# Minimum-variance EWMA weight for a wandering overlay offset

## Problem

A scanner exposes a sequence of lots, numbered by $t$. The measured overlay offset $y_t$ of lot $t$ along one axis is the output of the process, and its target is zero. Before the exposure a correction $u_t$ is entered. Both quantities are lengths, and the process is taken to be linear:

$$y_t=b\,u_t+D_t. \tag{1}$$

Here $b>0$ is the constant, dimensionless process gain, and the disturbance $D_t$ is the offset that would be measured without correction. Every lot is measured, and the reading $y_t$ is available before lot $t+1$ is exposed.

The controller works with a model gain $b_0>0$, which may differ from $b$. It keeps an exponentially weighted moving average (EWMA) $a_t$ of the apparent disturbance $y_t-b_0u_t$, with a constant weight $L$ on the newest value. It then chooses the next correction so that its model predicts zero offset:

$$a_t=L\,(y_t-b_0u_t)+(1-L)\,a_{t-1},\qquad u_{t+1}=-\frac{a_t}{b_0}. \tag{2}$$

The disturbance is the sum of a slowly wandering level $m_t$ and a lot-to-lot scatter $v_t$, which includes the measurement error:

$$D_t=m_t+v_t,\qquad m_t=m_{t-1}+w_t. \tag{3}$$

The sequences $w_t$ and $v_t$ are white: each has zero mean, constant variance and no correlation between different lots. They are defined for all integers $t$ and are uncorrelated with each other at every lag. The scanner is a model system. The parameters marked as assumed in the table define it, and all numerical results belong to this model.

| Quantity | Symbol | Value |
|---|---|---|
| Standard deviation of the level increment $w_t$ (assumed) | $\sigma_w$ | 0.15 nm |
| Standard deviation of the scatter $v_t$ (assumed) | $\sigma_v$ | 1.5 nm |
| Process gain (assumed) | $b$ | 0.8 |
| Model gain of the controller | $b_0$ | 1.0 |
| High trial weight | $L_A$ | 0.4 |
| Low trial weight | $L_B$ | 0.02 |
| Number of lots without feedback | $N$ | 500 |
| Allowed fractional excess of variance | $\varepsilon$ | 0.02 |
| Size of a step in the level | $\Delta$ | 6 nm |
| Allowed mean offset after the step | $\delta$ | 0.5 nm |
| Probability of a step per lot, part (f) (assumed) | $p$ | 0.002 |

**(a)** With the backshift operator $B$, defined by $BD_t=D_{t-1}$, write the disturbance in the integrated moving-average form IMA(1,1),

$$(1-B)D_t=(1-qB)\,e_t,\qquad |q|<1, \tag{4}$$

where $e_t$ is white with variance $s^2$. Find $q$ and $s$.

**(b)** Find the range of stable weights, the weight that minimises the stationary output variance, and that variance. Compare it with the variance $N$ lots after the correction has been frozen at a value that cancels the level.

**(c)** Find the variance and the lag-one autocorrelation of the output for $L_A$ and $L_B$.

**(d)** Find the weights for which the variance exceeds its minimum by at most the fraction $\varepsilon$. Find the range of process gains that the best weight tolerates by the same criterion.

**(e)** A single step $\Delta$ is added to the level. For the best weight and both trial weights, find how many lots later the mean offset first lies below $\delta$.

**(f)** Find the best weight if steps $\pm\Delta$ recur at random with probability $p$ per lot.

## Result

The loop is called stable if the effect of the starting value $a_0$ on the output tends to zero. The stationary state is the limit in which this effect has died out. Angle brackets denote expectation values in that state.

**Statement.** Let the process and controller obey (1) and (2), let the disturbance obey (4), and define the loop gain $k=Lb/b_0$. The loop is stable if and only if $0<k<2$. In this range the stationary output has zero mean and the variance

$$V=s^2\left[1+\frac{(1-k-q)^2}{1-(1-k)^2}\right]. \tag{5}$$

The minimum is $V=s^2$. It is reached at the loop gain $k_*=1-q$, that is, at the weight

$$L_*=(1-q)\,\frac{b_0}{b}, \tag{6}$$

and there the output is the white sequence $y_t=e_t$. If the weight is restricted to $0<L\le1$, equation (6) applies for $b/b_0\ge1-q$. For a smaller gain ratio the best admissible weight is $L=1$.

**Answers.**

- (a) $q=0.9049$ and $s=1.58$ nm.
- (b) The loop is stable for $0<L<2.50$. The best weight is $L_*=0.119$, with $V=2.49\ \mathrm{nm^2}$. The frozen correction gives $13.5\ \mathrm{nm^2}$.
- (c) $L_A$ gives $2.72\ \mathrm{nm^2}$ and an autocorrelation of $-0.147$. $L_B$ gives $2.98\ \mathrm{nm^2}$ and $0.228$.
- (d) The weight may lie between 0.0633 and 0.219. With $L_*$ held fixed, the process gain may lie between 0.426 and 1.47.
- (e) Recovery takes 25 lots with $L_*$, 7 with $L_A$ and 155 with $L_B$.
- (f) The best weight rises to 0.231.

## Solution

### 1. The disturbance in IMA(1,1) form: part (a)

The disturbance (3) has the form (4) with $0<q<1$. To show this, take its first difference,

$$z_t=(1-B)D_t=w_t+v_t-v_{t-1}.$$

Neighbouring differences share one scatter term with opposite signs, and differences further apart share no term. Hence

$$\langle z_t^2\rangle=\sigma_w^2+2\sigma_v^2,\qquad \langle z_tz_{t-1}\rangle=-\sigma_v^2,$$

and the covariances at larger lags vanish. The sequence $e_t-qe_{t-1}$ has the variance $(1+q^2)s^2$, the lag-one covariance $-qs^2$, and likewise no covariance at larger lags. Equate the two lag-one covariances. Then equate the two variances and add twice the lag-one equation. This gives

$$q\,s^2=\sigma_v^2,\qquad (1-q)^2s^2=\sigma_w^2. \tag{7}$$

For $q<1$ the second equation means $qs=s-\sigma_w$. Inserted in the first, it gives $s(s-\sigma_w)=\sigma_v^2$, whose positive root is

$$s=\frac{\sigma_w+\sqrt{\sigma_w^2+4\sigma_v^2}}{2},\qquad q=1-\frac{\sigma_w}{s}. \tag{8}$$

Since $s>\sigma_w>0$, the parameter $q$ lies between 0 and 1.

It remains to construct the white sequence. Define $e_t=\sum_{j\ge0}q^jz_{t-j}$, which converges in mean square and satisfies $e_t-qe_{t-1}=z_t$. Take the spectral density to be the Fourier sum of the autocovariances, so that for $z_t$ it is $s^2(1+q^2-2q\cos\omega)$. The filter that turns $z_t$ into $e_t$ divides this density by $|1-q\exp(-i\omega)|^2=1+q^2-2q\cos\omega$. The constant $s^2$ remains, so $e_t$ is white with variance $s^2$.

With the data,

$$s=\frac{0.15\ \mathrm{nm}+\sqrt{0.0225\ \mathrm{nm^2}+4\times 2.25\ \mathrm{nm^2}}}{2}=1.577\ \mathrm{nm},$$

$$q=1-\frac{0.15\ \mathrm{nm}}{1.577\ \mathrm{nm}}=0.9049.$$

### 2. The closed loop and its stability

The weight and the two gains act on the output through the single dimensionless number $k$. By (2), $b_0u_t=-a_{t-1}$, so the apparent disturbance is $y_t+a_{t-1}$ and the update becomes

$$a_t=a_{t-1}+L\,y_t. \tag{9}$$

The correction therefore changes from one lot to the next by $u_t-u_{t-1}=-Ly_{t-1}/b_0$. The first difference of (1) is then

$$y_t-y_{t-1}=-k\,y_{t-1}+(1-B)D_t.$$

With the abbreviation $\phi=1-k$ and the disturbance (4),

$$y_t=\phi\,y_{t-1}+e_t-q\,e_{t-1}. \tag{10}$$

To solve (10), separate the newest random term by writing $y_t=e_t+x_t$. The remainder obeys $x_t=\phi x_{t-1}+(\phi-q)e_{t-1}$. Iteration from the first lot, whose remainder $x_1$ is taken to have a finite mean square, gives

$$x_t=\phi^{\,t-1}x_1+(\phi-q)\sum_{j=1}^{t-1}\phi^{\,j-1}e_{t-j}. \tag{11}$$

The starting value $a_0$ enters through $x_1$, and its effect is multiplied by $\phi$ at every lot. It tends to zero if and only if $|\phi|<1$, which is the condition $0<k<2$. In this range the first term of (11) vanishes in mean square as $t$ grows, and any constant initial offset vanishes with it. The stationary output is

$$y_t=e_t+(\phi-q)\sum_{j=1}^{\infty}\phi^{\,j-1}e_{t-j}. \tag{12}$$

### 3. The variance and its minimum: part (b)

The terms of (12) have zero mean and are uncorrelated, so their variances add. The sum is a geometric series:

$$V=s^2\left[1+(\phi-q)^2\sum_{j=1}^{\infty}\phi^{\,2(j-1)}\right]=s^2\left[1+\frac{(\phi-q)^2}{1-\phi^2}\right].$$

With $\phi=1-k$ this is (5). Since $1-\phi^2=k(2-k)$ and $\phi-q=k_*-k$, the fractional excess over $s^2$ is

$$\frac{V}{s^2}-1=\frac{(k-k_*)^2}{k\,(2-k)},\qquad k_*=1-q. \tag{13}$$

The denominator is positive throughout the stable range. The excess is therefore zero at $k=k_*$ and positive at every other stable gain. The condition $|q|<1$ places $k_*$ between 0 and 2, so the minimum belongs to a stable loop. Solving $Lb/b_0=1-q$ for the weight gives (6). At this weight $\phi=q$, the sum in (12) drops out, and $y_t=e_t$ is white.

The slope of (13) decides the case of a restricted weight:

$$\frac{dV}{dk}=\frac{2s^2\,(k-k_*)(1-\phi q)}{k^2(2-k)^2}. \tag{14}$$

Because $|\phi q|<1$, the variance falls for $k<k_*$ and rises for $k>k_*$. If $b/b_0<1-q$, every weight in $0<L\le1$ gives $k<k_*$, and the largest of them, $L=1$, gives the smallest variance. This completes the proof of the statement.

The value $s^2$ is also a lower bound for any other stable linear law that forms $u_t-u_{t-1}$ from earlier readings. For such a law the first difference of (1) reads

$$y_t=e_t+\left[\,y_{t-1}+b\,(u_t-u_{t-1})-q\,e_{t-1}\right].$$

In the stationary state the bracket is a linear combination of $e_{t-1},e_{t-2},\dots$ and is uncorrelated with $e_t$. Its variance adds to $s^2$, so no law of this class does better than the EWMA with the weight (6).

For the model scanner the gain ratio is $b/b_0=0.800$, and stability requires $0<L<2b_0/b=2.50$. The best weight and its variance are

$$L_*=0.0951\times\frac{1.0}{0.8}=0.119,\qquad V=(1.577\ \mathrm{nm})^2=2.49\ \mathrm{nm^2}.$$

If the correction is frozen at $u=-m_0/b$, equations (1) and (3) give $y_N=w_1+\dots+w_N+v_N$. Its variance grows linearly with the number of lots:

$$N\sigma_w^2+\sigma_v^2=500\times 0.0225\ \mathrm{nm^2}+2.25\ \mathrm{nm^2}=13.5\ \mathrm{nm^2}.$$

The standard deviation is then 3.67 nm, against 1.58 nm under feedback with $L_*$.

### 4. Other weights: part (c)

A weight below $L_*$ leaves neighbouring readings positively correlated, and a stable weight above $L_*$ makes them negatively correlated. To prove this, multiply (10) by $y_{t-1}$ and take the expectation. Equation (12) gives $\langle e_ty_{t-1}\rangle=0$ and $\langle e_{t-1}y_{t-1}\rangle=s^2$, so that

$$\langle y_ty_{t-1}\rangle=\phi V-qs^2=s^2\,\frac{(\phi-q)(1-\phi q)}{1-\phi^2}.$$

Division by the variance, written as $V=s^2(1+q^2-2\phi q)/(1-\phi^2)$, gives the lag-one autocorrelation

$$\rho_1=\frac{(\phi-q)(1-\phi q)}{1+q^2-2\phi q}. \tag{15}$$

The denominator and the factor $1-\phi q$ are positive. Thus $\rho_1$ has the sign of $\phi-q=k_*-k$, and the output is white at no stable weight other than $L_*$.

The variance can also be divided between its two sources. Use $1+q^2-2\phi q=(1-q)^2+2kq$ and insert (7):

$$V=\frac{\sigma_w^2}{k\,(2-k)}+\frac{2\sigma_v^2}{2-k}. \tag{16}$$

The first part comes from the wander and falls with increasing $k$ for $k<1$. The second comes from the scatter, which the controller feeds into later lots, and it rises with $k$.

A shallow minimum of 2.49 nm² appears in the total variance at $L_*=0.119$, where the fall of the wander part just balances the rise of the scatter part. The plot shows (16) and its two parts against the weight on a logarithmic axis, for $\sigma_w=0.15$ nm, $\sigma_v=1.5$ nm and $b/b_0=0.800$. The excess over the minimum comes from the wander at $L_B$ and from the scatter at $L_A$, although the scatter is the larger part throughout.

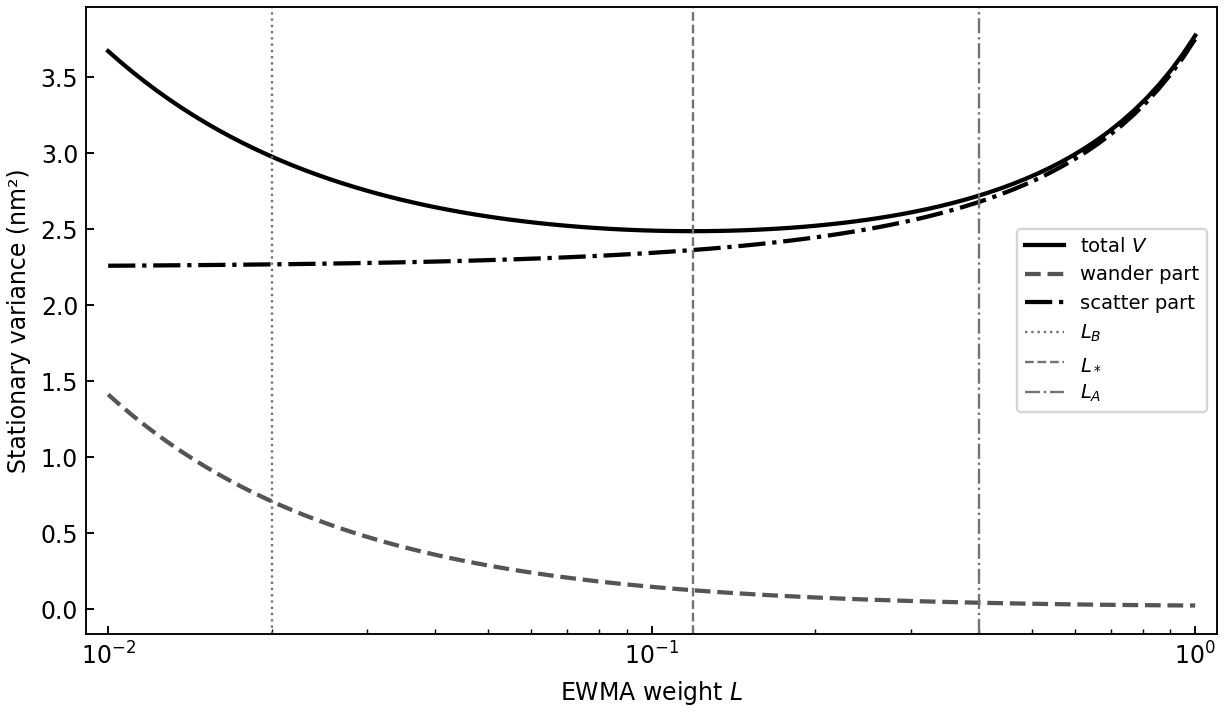

For $L_A$ the loop gain is $k=0.320$, and (13) gives

$$V=2.487\ \mathrm{nm^2}\times\left[1+\frac{(0.320-0.0951)^2}{0.320\times 1.68}\right]=2.72\ \mathrm{nm^2}.$$

Equations (13), (15) and (16) give the following values for the three weights.

| Quantity | $L_B$ | $L_*$ | $L_A$ |
|---|---|---|---|
| Weight | 0.02 | 0.119 | 0.4 |
| Loop gain $k$ | 0.0160 | 0.0951 | 0.320 |
| Wander part (nm²) | 0.709 | 0.124 | 0.042 |
| Scatter part (nm²) | 2.268 | 2.362 | 2.679 |
| Variance $V$ (nm²) | 2.977 | 2.487 | 2.720 |
| Standard deviation (nm) | 1.73 | 1.58 | 1.65 |
| Excess over $s^2$ (%) | 19.7 | 0 | 9.41 |
| Autocorrelation $\rho_1$ | 0.228 | 0 | −0.147 |

The scatter of the current lot is the same for every weight. Write $y_t=v_t+(m_t+bu_t)$, where the bracket is the part of the level that the correction fails to cancel. The correction is built from earlier readings, so the bracket is uncorrelated with $v_t$ and has the variance $V-\sigma_v^2$. At the optimum this equals $s^2-\sigma_v^2=\sigma_ws$. The uncancelled level has a standard deviation of 0.486 nm with $L_*$, compared with 0.686 nm for $L_A$ and 0.853 nm for $L_B$.

### 5. Tolerance in weight and gain: part (d)

The gains that satisfy $V\le(1+\varepsilon)s^2$ form an interval around $k_*$. By (13) the condition is $(k-k_*)^2\le\varepsilon k(2-k)$, or

$$(1+\varepsilon)k^2-2(k_*+\varepsilon)k+k_*^2\le0.$$

The left side is positive at $k=0$ and $k=2$ and negative at $k_*$, so both roots lie in the stable range. With $k_*(2-k_*)=1-q^2$ they are

$$k_\pm=\frac{k_*+\varepsilon\pm\sqrt{\varepsilon\,(\varepsilon+1-q^2)}}{1+\varepsilon}. \tag{17}$$

Their midpoint exceeds $k_*$ by $\varepsilon q/(1+\varepsilon)$. For positive $q$ the interval therefore reaches further above the optimum than below it.

For $\varepsilon=0.02$ the roots are $k_-=0.0507$ and $k_+=0.175$, and the variance at both is $2.54\ \mathrm{nm^2}$. Multiplication by $b_0/b$ gives the allowed weights,

$$0.0633\le L\le 0.219.$$

If the weight stays at $L_*=0.119$ and the process gain takes another constant value, the same roots apply with $b=kb_0/L_*$:

$$0.426\le b\le 1.47.$$

These limits are 0.533 and 1.84 times the assumed gain. Ignoring the difference between $b$ and $b_0$ and setting $L=1-q$ gives $k=0.0761$ in the model scanner. This gain lies inside the interval, and its excess variance is 0.247 %.

### 6. Recovery from a step: part (e)

After a step the mean offset decays geometrically with the ratio $\phi$. A step $\Delta$ in the level adds $\Delta$ to the difference $(1-B)D_t$ at one lot and nothing at later lots. The recursion (10) is linear, so the step adds $\Delta\phi^n$ to the output $n$ lots later, and this term is the mean offset.

With $L_*$ the first affected lot has a mean offset of 6 nm. By (9) the mean estimate rises by $L_*\Delta=0.713$ nm. The next lot then has the mean offset

$$6\ \mathrm{nm}-\frac{0.8}{1.0}\times 0.713\ \mathrm{nm}=5.43\ \mathrm{nm},$$

which equals $q\Delta$. For $0<\phi<1$, the smallest whole number $n$ with $\Delta\phi^n<\delta$ is

$$n=\left\lfloor\frac{\ln(\Delta/\delta)}{-\ln\phi}\right\rfloor+1, \tag{18}$$

where the brackets denote the integer part. The ratio of lengths is $\Delta/\delta=12$. The values $\phi=0.984$, $0.905$ and $0.680$ for $L_B$, $L_*$ and $L_A$ give 155, 25 and 7 lots. The weight $L_A$ removes the step sooner than $L_*$, at the cost of 9.41 % more stationary variance.

### 7. Recurring steps: part (f)

Recurring steps leave the disturbance in the form (4) and lower its parameter $q$. Let the steps occur independently from lot to lot and independently of $w_t$ and $v_t$, with both signs equally likely. They then form a white sequence of variance $p\Delta^2$, which adds to the level increment. The derivation of (5) and (8) used means and covariances and no particular distribution, so it holds with $\sigma_w^2$ replaced by

$$\sigma_w'^{\,2}=\sigma_w^2+p\Delta^2=0.0225\ \mathrm{nm^2}+0.0720\ \mathrm{nm^2}=0.0945\ \mathrm{nm^2}.$$

Equation (8) now gives $s'=1.66$ nm and $q'=0.815$. By (6) the best weight is

$$L_*'=(1-q')\,\frac{b_0}{b}=0.231,$$

with the variance $s'^2=2.76\ \mathrm{nm^2}$. If the weight is left at 0.119, equation (16) with the enlarged increment gives $2.88\ \mathrm{nm^2}$, which is 4.46 % above the new minimum.